## Counterpoise-corrected full CI as a pure interaction energy

### Premises

We use hartree atomic units and the nonrelativistic Hamiltonian with clamped nuclei. A dimer with $N=N_A+N_B$ electrons consists of monomers $A$ and $B$. The premises are:

1. The basis functions of both monomers together span a finite spin-orbital space $U$, the dimer-centred basis. Nuclei and basis functions keep their positions in all calculations.
2. The dimer and monomer energies are full configuration interaction (full CI) energies, that is, eigenvalues of the Hamiltonian projected on all antisymmetric functions that can be built from the stated orbital space.
3. Each monomer has a nondegenerate ground state in $U$, with energy $E_A$ or $E_B$. In this *full-ghost* calculation all functions of the partner are present, without its nuclei and electrons.
4. The dimer state $\Psi$ in $U$, with energy $E_{AB}$, has nonzero overlap with the product of these two ground states.

The counterpoise-corrected interaction energy is

$$\Delta E=E_{AB}-E_A-E_B. \tag{1}$$

We call an expression a *pure interaction energy* if each of its terms contains the intermonomer interaction as a factor. We show that $\Delta E$ has this form, and find what is added to it when the monomers are given smaller ghost spaces.

### The zeroth order in the dimer-centred basis

Assign electrons $1,\dots,N_A$ to $A$ and the rest to $B$. Then $\hat H=\hat H_A+\hat H_B+\hat V$, where each monomer Hamiltonian includes its own nuclear repulsion. With nuclei $\alpha$ in $A$ and $\beta$ in $B$,

$$\hat V=\sum_{i\in A}\sum_{j\in B}\frac1{r_{ij}}-\sum_{i\in A}\sum_\beta\frac{Z_\beta}{r_{i\beta}}-\sum_{j\in B}\sum_\alpha\frac{Z_\alpha}{r_{j\alpha}}+\sum_{\alpha,\beta}\frac{Z_\alpha Z_\beta}{R_{\alpha\beta}}.$$

Let $Q_A$ project every electron of $A$ on $U$, and let $Q_B$ do the same for $B$. In the dimer calculation all electrons have the same space $U$, so its projector is $Q=Q_AQ_B$. Since $\hat H_A$ commutes with $Q_B$, and $\hat H_B$ with $Q_A$,

$$H\equiv Q\hat HQ=(Q_A\hat H_AQ_A)\,Q_B+Q_A\,(Q_B\hat H_BQ_B)+Q\hat VQ. \tag{2}$$

Call the first two terms together $H_0$ and the last one $V$. We work in the space $\mathcal H$ of functions built from $U$ that are antisymmetric within each group of electrons. Both $H_0$ and $V$ leave $\mathcal H$ invariant, because they commute with permutations inside either group.

The operators in parentheses in (2) are the monomer Hamiltonians projected on the whole of $U$. Their antisymmetric eigenfunctions $\varphi^A_a$ and $\varphi^B_b$ are therefore the full-ghost full CI states, with energies $E^A_a$ and $E^B_b$. The products $\Phi_{ab}=\varphi^A_a\varphi^B_b$ form an orthonormal basis of $\mathcal H$, and

$$H_0\Phi_{ab}=(E^A_a+E^B_b)\,\Phi_{ab}. \tag{3}$$

The lowest product, $\Phi_0\equiv\Phi_{00}$, has the energy $E_0=E_A+E_B$. Thus the projection that defines the dimer calculation also fixes the zeroth-order energy as the sum of the full-ghost monomer energies.

The $N$-electron antisymmetriser $\mathcal A$ is a Hermitian projector that commutes with $H$. Its range, the dimer full CI space, lies inside $\mathcal H$, so $\Psi$ belongs to $\mathcal H$ and obeys

$$(H_0+V)\Psi=E_{AB}\Psi,\qquad \mathcal A\Psi=\Psi.$$

On $\mathcal H$, the $N_A!\,N_B!$ signed permutations inside the groups all act as the identity. Collecting them gives

$$\mathcal A=\frac{N_A!\,N_B!}{N!}\,(1+\mathcal P), \tag{4}$$

where $\mathcal P$ is the signed sum of exchanges between the groups. For two electrons in each monomer, with transpositions $P_{ij}$,

$$\mathcal P=-P_{13}-P_{14}-P_{23}-P_{24}+P_{13}P_{24}.$$

### Cancellation of the monomer energies

By premise 4 we may normalise $\Psi$ so that $\langle\Phi_0|\Psi\rangle=1$. Subtracting $E_0\Psi$ from both sides of the dimer equation and using (1) gives

$$(H_0-E_0)\Psi=(\Delta E-V)\Psi. \tag{5}$$

Take the scalar product with $\Phi_0$. The left side vanishes by (3), since $H_0$ is Hermitian, and we obtain

$$\boxed{\Delta E=\langle\Phi_0|V|\Psi\rangle.} \tag{6}$$

The counterpoise-corrected energy is a single matrix element of the interaction. Equation (6) holds under premises 1–4 at any separation. Completeness of $U$ was not used, and the states and operators in (6) are those of the finite basis.

### The symmetry-adapted series

To express (6) through monomer states, introduce the reduced resolvent

$$G=\sum_{(a,b)\ne(0,0)}\frac{|\Phi_{ab}\rangle\langle\Phi_{ab}|}{E^A_a+E^B_b-E_0},$$

whose denominators are positive by premise 3. It satisfies $G\Phi_0=0$ and $G(H_0-E_0)=1-|\Phi_0\rangle\langle\Phi_0|$. Applying $G$ to (5) yields $\Psi=\Phi_0+K\Psi$ with $K=G(\Delta E-V)$. Substituting this equation into itself once gives

$$\Psi=\Phi_0+\Phi^{(1)}+K^2\Psi,\qquad \Phi^{(1)}=K\Phi_0=-GV\Phi_0. \tag{7}$$

Because $\mathcal A\Psi=\Psi$, equation (6) can be written as

$$\langle\Phi_0|(V-\Delta E)\mathcal A|\Psi\rangle=0. \tag{8}$$

In this form each term of (7) is antisymmetrised separately. Write $\langle O\rangle=\langle\Phi_0|O|\Phi_0\rangle$. The number $\langle\mathcal A\rangle=\|\mathcal A\Phi_0\|^2$ is positive, since $\langle\mathcal A\Phi_0|\Psi\rangle=1$. Insert (7) into (8), divide by $\langle\mathcal A\rangle$, and count each explicit factor $V$ or $\Delta E$ as one order. The result is

$$\Delta E=E^{(1)}+E^{(2)}+\rho, \tag{9}$$

$$E^{(1)}=\frac{\langle V\mathcal A\rangle}{\langle\mathcal A\rangle},\qquad E^{(2)}=\frac{\langle\Phi_0|(V-E^{(1)})\mathcal A|\Phi^{(1)}\rangle}{\langle\mathcal A\rangle},$$

$$\rho=\frac{\langle\Phi_0|(V-\Delta E)\mathcal AK^2|\Psi\rangle-(\Delta E-E^{(1)})\langle\Phi_0|\mathcal A|\Phi^{(1)}\rangle}{\langle\mathcal A\rangle}.$$

Since $\Delta E-E^{(1)}$ is of second order, the remainder $\rho$ is of third order. Further substitutions in (7) generate the higher terms of this symmetry-adapted series. With its remainder, (9) is an identity and requires no assumption of convergence. It has no term of order zero.

Equation (4) separates each order into a part without exchange and an exchange part. Using $\langle\Phi_0|\Phi^{(1)}\rangle=0$, we find $E^{(1)}=E_{\rm elst}+E^{(1)}_{\rm exch}$ and $E^{(2)}=E^{(2)}_{\rm pol}+E^{(2)}_{\rm exch}$, with

$$E_{\rm elst}=\langle V\rangle,\qquad E^{(1)}_{\rm exch}=\frac{\langle V\mathcal P\rangle-\langle V\rangle\langle\mathcal P\rangle}{1+\langle\mathcal P\rangle},$$

$$E^{(2)}_{\rm pol}=-\langle VGV\rangle,\qquad E^{(2)}_{\rm exch}=\frac{\langle\Phi_0|(V-E^{(1)})\mathcal P|\Phi^{(1)}\rangle-E^{(2)}_{\rm pol}\langle\mathcal P\rangle}{1+\langle\mathcal P\rangle}.$$

Here $E_{\rm elst}$ is the electrostatic energy of the two monomer charge distributions. In the polarisation energy $E^{(2)}_{\rm pol}$, the terms of $G$ with one excited monomer define induction, and those with both excited define dispersion.

### The exchange-type δ term

Now start from any normalised product $\tilde\Phi=\tilde\varphi^A\tilde\varphi^B$ in $\mathcal H$ with $\mathcal A\tilde\Phi\ne0$, and put $\tilde E_0=\langle\tilde\Phi|H_0|\tilde\Phi\rangle$. The Heitler–London energy is the expectation value of $H$ in the state $\mathcal A\tilde\Phi$. Using $\mathcal AH\mathcal A=H\mathcal A$ and $H=\tilde E_0+V+(H_0-\tilde E_0)$,

$$E_{\rm HL}=\tilde E_0+\frac{\langle\tilde\Phi|V\mathcal A|\tilde\Phi\rangle}{\langle\tilde\Phi|\mathcal A|\tilde\Phi\rangle}+\delta,\qquad \delta=\frac{\langle\tilde\Phi|(H_0-\tilde E_0)\mathcal P|\tilde\Phi\rangle}{1+\langle\tilde\Phi|\mathcal P|\tilde\Phi\rangle}. \tag{10}$$

The identity part of (4) has dropped out of the numerator of $\delta$ by the definition of $\tilde E_0$. Thus $\delta$ is an exchange term of order zero in $V$. Its numerator is the overlap of $\mathcal P\tilde\Phi$ with the residual $(H_0-\tilde E_0)\tilde\Phi$ of the monomer equations in $U$.

For full-ghost full CI monomers this residual vanishes by (3), so

$$\delta=0,\qquad E_{\rm HL}=E_0+E^{(1)}.$$

The expectation value of $H$ in $\Phi_0$ itself is $E_0+E_{\rm elst}$. The whole energy change caused by imposing the Pauli principle on this product is therefore $E^{(1)}_{\rm exch}$, which $\Delta E$ already contains.

### Virtual-only ghost spaces

Divide each monomer's own orbital space into the occupied and virtual orbitals of a reference determinant. The *virtual-only* scheme gives monomer $X$ its own functions and the partner's virtual orbitals. The *uncorrected* scheme gives it its own functions and no ghosts. Both spaces are subspaces of $U$.

The full CI ground state $\tilde\varphi^X$ in such a subspace, with energy $\tilde E_X$, can be expanded in the full-ghost states. This gives

$$d_X\equiv\tilde E_X-E_X=\sum_{a\ge1}|\langle\varphi^X_a|\tilde\varphi^X\rangle|^2\,(E^X_a-E_X)\ge0. \tag{11}$$

By premise 3, $d_X$ vanishes if and only if the full-ghost ground state can be built from the smaller space. The dimer energy is the same in all schemes, so (1), (9) and (11) give

$$\boxed{E_{AB}-\tilde E_A-\tilde E_B=E^{(1)}+E^{(2)}+\rho-d_A-d_B.} \tag{12}$$

Each $d_X$ is determined by one monomer Hamiltonian and two orbital spaces. It contains no factor $V$ and depends on the separation through the positions of the ghost functions. These are the uncancelled monomer terms. Since the three spaces of each monomer are nested, the variational principle orders the results:

$$\Delta E_{\rm uncorrected}\le\Delta E_{\text{virtual-only}}\le\Delta E.$$

### Illustration: H⁻ interacting with H₂

Let $A$ be H⁻ and $B$ be H₂ in a collinear arrangement, with the anion's proton 6 bohr from the bond midpoint and an assumed bond length of 1.4 bohr. The model basis has one Gaussian $\chi_k=(2\zeta_k/\pi)^{3/4}e^{-\zeta_k|\mathbf r-\mathbf R_k|^2}$ on each proton. The assumed exponents are 0.12 bohr⁻² for $\chi_0$ on H⁻ and 0.4 bohr⁻² for $\chi_1$ and $\chi_2$ on H₂. All numbers below belong to this model.

For a pair $k,l$ put $p=\zeta_k+\zeta_l$, $\mu=\zeta_k\zeta_l/p$ and $\mathbf X=(\zeta_k\mathbf R_k+\zeta_l\mathbf R_l)/p$, and let primes refer to a second pair $m,n$. The Gaussian product theorem gives the overlap, kinetic and Coulomb integrals

$$S_{kl}=(4\mu/p)^{3/4}e^{-\mu R_{kl}^2},\qquad T_{kl}=\mu\,(3-2\mu R_{kl}^2)\,S_{kl},$$

$$\langle k|\,|\mathbf r-\mathbf C|^{-1}|l\rangle=S_{kl}\,f(p,|\mathbf X-\mathbf C|),\qquad (kl|mn)=S_{kl}S_{mn}\,f\!\left(\frac{pp'}{p+p'},|\mathbf X-\mathbf X'|\right).$$

Here $R_{kl}=|\mathbf R_k-\mathbf R_l|$, $\mathbf C$ is a nuclear position, $f(\gamma,x)=\operatorname{erf}(\sqrt\gamma\,x)/x$ and $f(\gamma,0)=2\sqrt{\gamma/\pi}$.

After orthonormalisation of the basis, each monomer and the dimer have six singlet configurations. Both monomer ground states are nondegenerate singlets. Since $V$ and $G$ conserve the spin of each monomer, $\Phi^{(1)}$ lies among the 36 singlet–singlet products. In their common spin function, a single exchange between the groups has expectation value $1/2$ and the double exchange has expectation value $1$. Between the spatial factors, $\mathcal P$ therefore becomes $-\tfrac12(P_{13}+P_{14}+P_{23}+P_{24})+P_{13}P_{24}$.

Diagonalisation gives $E_A$ = -0.355281 hartree, $E_B$ = -0.991854 hartree and, for the lowest dimer singlet, $E_{AB}$ = -1.348485 hartree. Normalised to unity, this dimer state has a squared overlap of 0.164 with $\Phi_0$, so premise 4 is met. The terms of (9) are:

| Term | Energy (meV) |
|---|---:|
| $E_{\rm elst}$ | -71.79 |
| $E^{(1)}_{\rm exch}$ | 95.30 |
| $E^{(2)}_{\rm pol}$ | -68.51 |
| $E^{(2)}_{\rm exch}$ | 18.23 |
| $\rho$ | -9.95 |
| Sum | -36.71 |

For the virtual-only scheme take the reference configurations $\chi_0^2$ and $\sigma_g^2$, with $\sigma_{g,u}\propto\chi_1\pm\chi_2$. The anion then receives $\sigma_u$ as a ghost. The molecule receives none, because the anion has no virtual orbital in this basis.

| Scheme | $d_A$ (meV) | $d_B$ (meV) | Dimer minus monomers (meV) |
|---|---:|---:|---:|
| Uncorrected | 15.83 | 18.46 | -71.01 |
| Virtual-only | 11.56 | 18.46 | -66.74 |
| Full-ghost | 0 | 0 | -36.71 |

The product of the virtual-only monomer states has $\delta$ = 49.9 meV in (10), whereas the full-ghost product has $\delta=0$. The full-ghost difference equals the sum of the interaction terms in the first table. The virtual-only difference lies below it by $d_A+d_B$ = 30.02 meV, the monomer energy left uncancelled in (12).

The distance $R$ from the anion's proton to the bond midpoint is varied in the figure, which shows the dimer energy minus the monomer energies in the three schemes, with the bond length held at 1.4 bohr and the exponents at 0.12 and 0.4 bohr⁻². The virtual-only and uncorrected curves lie below the pure interaction energy $\Delta E$ by their respective sums $d_A+d_B$, in the order required by the variational principle. Although these gaps contain no factor $V$, they depend on $R$ through the positions of the ghost functions, so they change the shape of the curve.

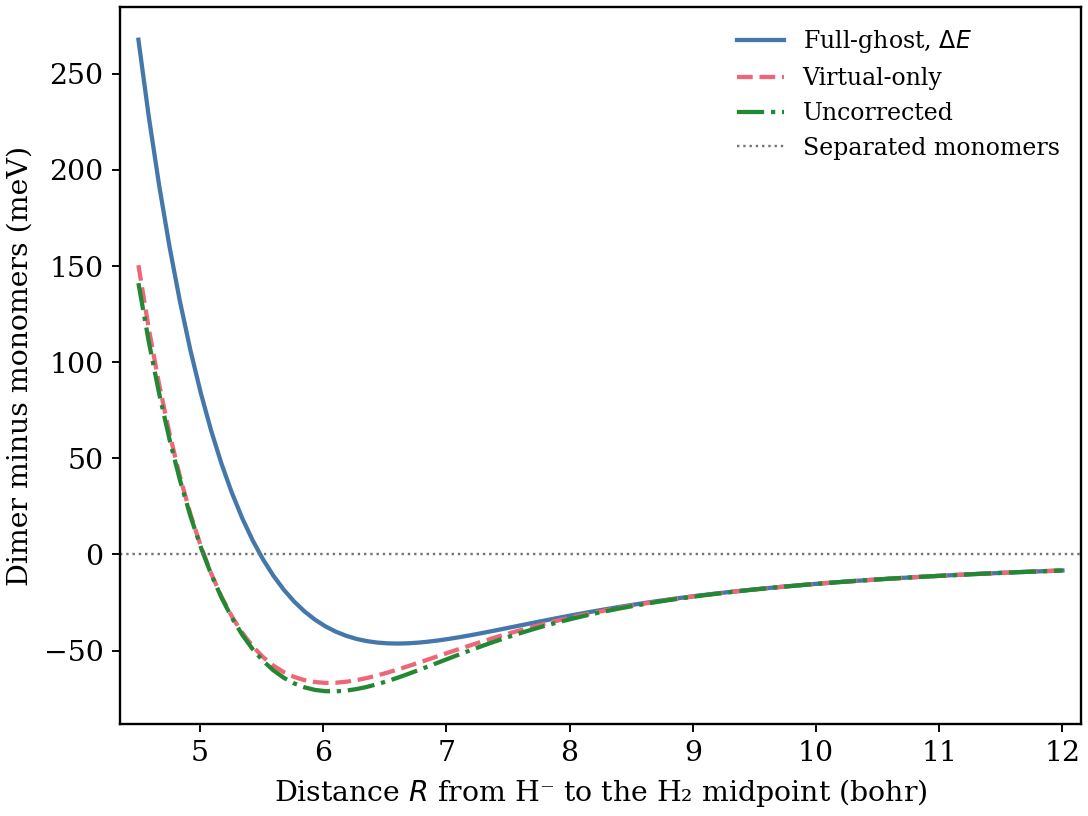

